## Appendix: Response of the flat-band superfluid weight in the staggered Lieb lattice

### Model and result

A Lieb lattice of unit lattice constant has sites A at $(0,0)$, X at $(\tfrac12,0)$ and Y at $(0,\tfrac12)$. The hopping from A is $-J(1+\delta)$ to X and Y in its own cell and $-J(1-\delta)$ to those in adjacent cells, with $J>0$ and $0<\delta\le1$. Then $H_{AX}/J=-2h_x$ and $H_{AY}/J=-2h_y$, where

$$h_j=\cos\frac{k_j}{2}+\mathrm i\,\delta\sin\frac{k_j}{2},\qquad s_j=|h_j|^2,\qquad S=s_x+s_y .$$

The flat band $u=(0,h_y,-h_x)/\sqrt S$ lies at zero energy, separated from the bands $\pm2\sqrt{S}\,J$ by $E_g=2\sqrt{2}\,\delta J$. Write $\langle\cdots\rangle=\int\cdots\,d^2k/(2\pi)^2$ for the zone average. By the symmetry $x\leftrightarrow y$, X and Y each carry the average weight $n_\phi=\tfrac12$, so pairing is uniform on these two orbitals.

We take zero temperature, time-reversal symmetry and $2\nu$ flat-band electrons per cell. An on-site attraction $-U$, with $0<U\ll E_g$, is projected onto the flat band and treated in pairing mean-field theory. For pair momentum $2\hbar\mathbf q$ and order parameters $\Delta e^{\mathrm i\theta_\alpha}$, the grand potential per cell is

$$\Omega=\frac{\Delta^2}{n_\phi U}-\mu-\Big\langle\sqrt{\mu^2+\Delta^2|O|^2}\Big\rangle,\qquad O=\sum_{\alpha=X,Y} e^{\mathrm i\theta_\alpha}u_\alpha^*(\mathbf k+\mathbf q)\,u_\alpha(\mathbf k-\mathbf q).$$

At $\mathbf q=0$ with equal phases, stationarity in $\Delta$ and $-\partial\Omega/\partial\mu=2\nu$ give $\sqrt{\mu^2+\Delta^2}=n_\phi U/2$ and

$$\Delta=Un_\phi\sqrt{\nu(1-\nu)} .$$

For small $\mathbf q$ and equal phases, $|O|^2=1-4g_{ij}q_iq_j$, with the quantum metric $g_{ij}=\tfrac12\mathrm{Tr}\,\partial_iP\,\partial_jP$ and $P=uu^\dagger$. A relative phase $\theta_Y-\theta_X=-2\mathbf q\cdot\mathbf b$ is equivalent to multiplying $u_Y$ by $e^{\mathrm i\mathbf k\cdot\mathbf b}$, which gives a metric $g(\mathbf b)$. The phase relaxes to the value $\mathbf b^*$ that minimises $\Omega$. By time reversal, the amplitudes and $\mu$ have no shift linear in $\mathbf q$. Writing the rise in energy per area as $\tfrac12\hbar^2D_{ij}q_iq_j$ gives the superfluid weight

$$D_{ij}=\frac{8Un_\phi\nu(1-\nu)}{\hbar^2}M_{ij},\qquad M_{ij}=\langle g_{ij}(\mathbf b^*)\rangle .$$

### Question

Start from a model with the assumed parameters $J$ = 500 meV, $U$ = 10 meV and $\delta$ = 0.2, at $\nu=\tfrac12$. How does $D$ respond to each of these changes?

1. $U$ is raised by half.
2. The filling is lowered to $\tfrac14$.
3. $J$ is doubled.
4. The Y sites are displaced by $\mathbf d$ at fixed hoppings.
5. $\delta$ is halved, doubled, or set to 1.

### Prediction by reasoning

**Attraction.** $M$ does not contain $U$, so $D$ and $\Delta$ both grow by the factor $3/2$.

**Filling.** The product $\nu(1-\nu)$ peaks at half filling. $D$ is multiplied by $3/4$ and $\Delta$ by $\sqrt3/2$.

**Hopping scale.** The state $u$ does not contain $J$. The band gap doubles and $D$ is unchanged.

**Site positions.** The displacement multiplies $u_Y$ by $e^{-\mathrm i\mathbf k\cdot\mathbf d}$. The minimum moves to $\mathbf b^*+\mathbf d$, and $D$ is unchanged.

**Staggering.** At $\delta=1$ the lattice falls into disconnected trimers, which carry no current, so $D$ should fall to zero as $\delta$ grows. Since $\mathrm{tr}\,g$ is at least the magnitude of the Berry curvature, a band of Chern number $C$ obeys

$$D_{xx}+D_{yy}\ge\frac{4}{\pi\hbar^2}\,Un_\phi\nu(1-\nu)\,|C| .$$

Here the Berry connection of $u$ is smooth and periodic, so $C=0$ and the bound permits $D=0$.

For the size, put $\mathbf k=(\pi,\pi)+\mathbf p$. For $\delta\ll p\ll1$, $u\simeq(0,-p_y,p_x)/p$ and $\mathrm{tr}\,g\simeq1/p^2$. Each principal value of $M$ therefore grows as $\ln(1/\delta)/4\pi$. On this estimate, halving $\delta$ adds 0.552 meV to each principal value of $\hbar^2D$, and doubling removes as much.

### Calculation

With primes for derivatives, the projector gives

$$g_{xx}=\frac{s_y}{S^2}\Big[\frac{1+\delta^2-s_x}{4}+\delta b_x+s_xb_x^2\Big],\qquad g_{xy}=-\frac{s_x's_y'+(\delta+2b_xs_x)(\delta-2b_ys_y)}{4S^2},$$

and $g_{yy}$ follows from $g_{xx}$ by $x\leftrightarrow y$ and $\mathbf b\to-\mathbf b$. Here $S=1+\delta^2+\tfrac12(1-\delta^2)(\cos k_x+\cos k_y)$. Let $K$ and $E$ be the complete elliptic integrals of parameter (squared modulus) $m=[(1-\delta^2)/(1+\delta^2)]^2$. Then

$$\Big\langle\frac1S\Big\rangle=\frac{2}{\pi}\,\frac{K}{1+\delta^2},\qquad\Big\langle\frac1{S^2}\Big\rangle=\frac{E}{2\pi\delta^2},\qquad\Lambda\equiv\Big\langle\frac{s_xs_y}{S^2}\Big\rangle=\frac{E}{2\pi}.$$

The first average is the square-lattice Green function. The second follows by differentiating it with respect to the constant term of $S$. The third follows from the integration by parts $\langle s_x'^2/S^2\rangle=\langle s_x''/S\rangle$, with $s_x'^2=(1-s_x)(s_x-\delta^2)$. The odd term $s_x's_y'$ averages to zero, leaving

$$\langle g(\mathbf b)\rangle=\frac{K}{4\pi}\begin{pmatrix}1&0\\0&1\end{pmatrix}-\frac{E}{8\pi}\begin{pmatrix}1&1\\1&1\end{pmatrix}+\mathbf b\mathbf v^T+\mathbf v\mathbf b^T+\Lambda\,\mathbf b\mathbf b^T,\qquad\mathbf v=\frac{\delta K}{2\pi(1+\delta^2)}\begin{pmatrix}1\\-1\end{pmatrix}.$$

The minimum, at $\mathbf b^*=-\mathbf v/\Lambda$, subtracts $\mathbf v\mathbf v^T/\Lambda$ from $\langle g(0)\rangle$. The principal values along $(1,\pm1)$ are

$$M_+=\frac{K-E}{4\pi},\qquad M_-=\frac{K\,[E-(1-m)K]}{4\pi E}.$$

Both vanish at $m=0$, that is at $\delta=1$. The $m$-derivatives of $K-E$ and $E-(1-m)K$ are $E/[2(1-m)]$ and $K/2$, both positive, and $K/E$ increases with $m$. Since $m$ decreases with $\delta$, both principal weights $D_\pm$ fall monotonically with staggering.

| Change | $E_g$ (eV) | $\Delta$ (meV) | $\hbar^2D_+$ (meV) | $\hbar^2D_-$ (meV) |
|---|---|---|---|---|
| None | 0.283 | 2.50 | 0.998 | 1.31 |
| $U\to3U/2$ | 0.283 | 3.75 | 1.50 | 1.97 |
| $\nu\to1/4$ | 0.283 | 2.17 | 0.748 | 0.986 |
| $J$ doubled | 0.566 | 2.50 | 0.998 | 1.31 |
| Y displaced | 0.283 | 2.50 | 0.998 | 1.31 |
| $\delta\to\delta/2$ | 0.141 | 2.50 | 1.57 | 2.14 |
| $\delta\to2\delta$ | 0.566 | 2.50 | 0.427 | 0.498 |
| $\delta\to1$ | 1.41 | 2.50 | 0 | 0 |

Halving $\delta$ raises $\hbar^2D_+$ by 0.57 meV and $\hbar^2D_-$ by 0.82 meV. Doubling it lowers them by 0.57 meV and 0.82 meV. The signs are as predicted. The logarithmic estimate is the common limit of these steps for $\delta\to0$, taken with $U\ll E_g$, where $K\simeq\ln(2/\delta)$ and $E\to1$.

Holding $\mathbf b=0$ would replace $M_-$ by $K/4\pi$ and leave $\hbar^2D_-$ = 1.25 meV for the disconnected trimers. With the relative phase relaxed, staggering takes the superfluid weight of the model to zero while the pairing amplitude stays at 2.50 meV.

The principal weights $\hbar^2D_\pm$ are plotted against $\delta$ on a logarithmic axis, at $U$ = 10 meV and $\nu=\tfrac12$. With the phase relaxed, both fall roughly linearly in $\ln\delta$ at weak staggering and vanish at $\delta=1$. The curve for $\hbar^2D_-$ with $\mathbf b=0$ held fixed lies above the relaxed one throughout and levels off at 1.25 meV.

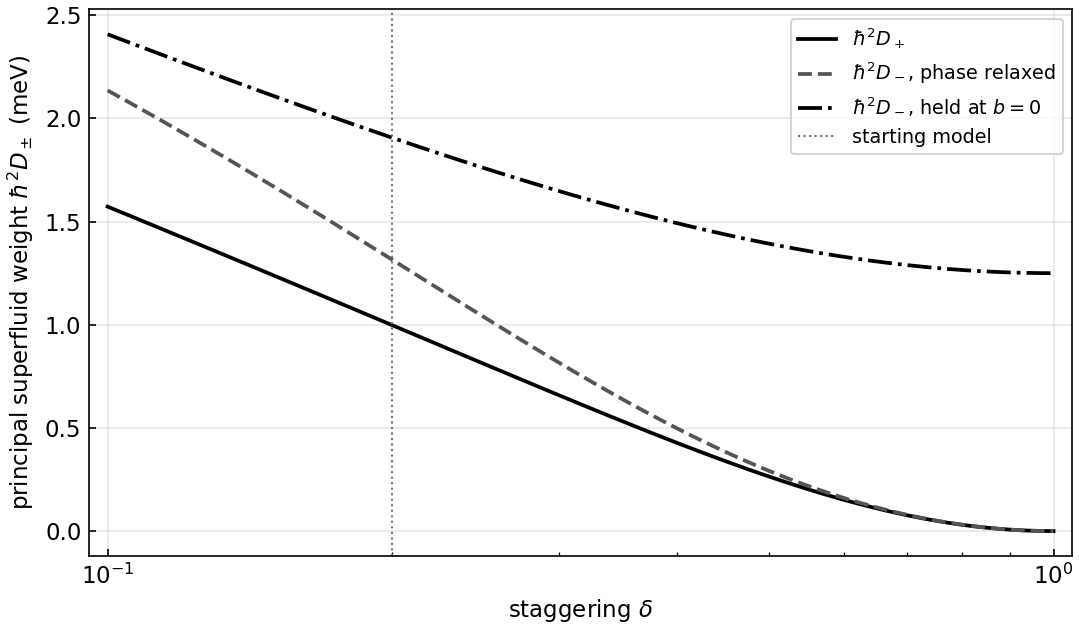

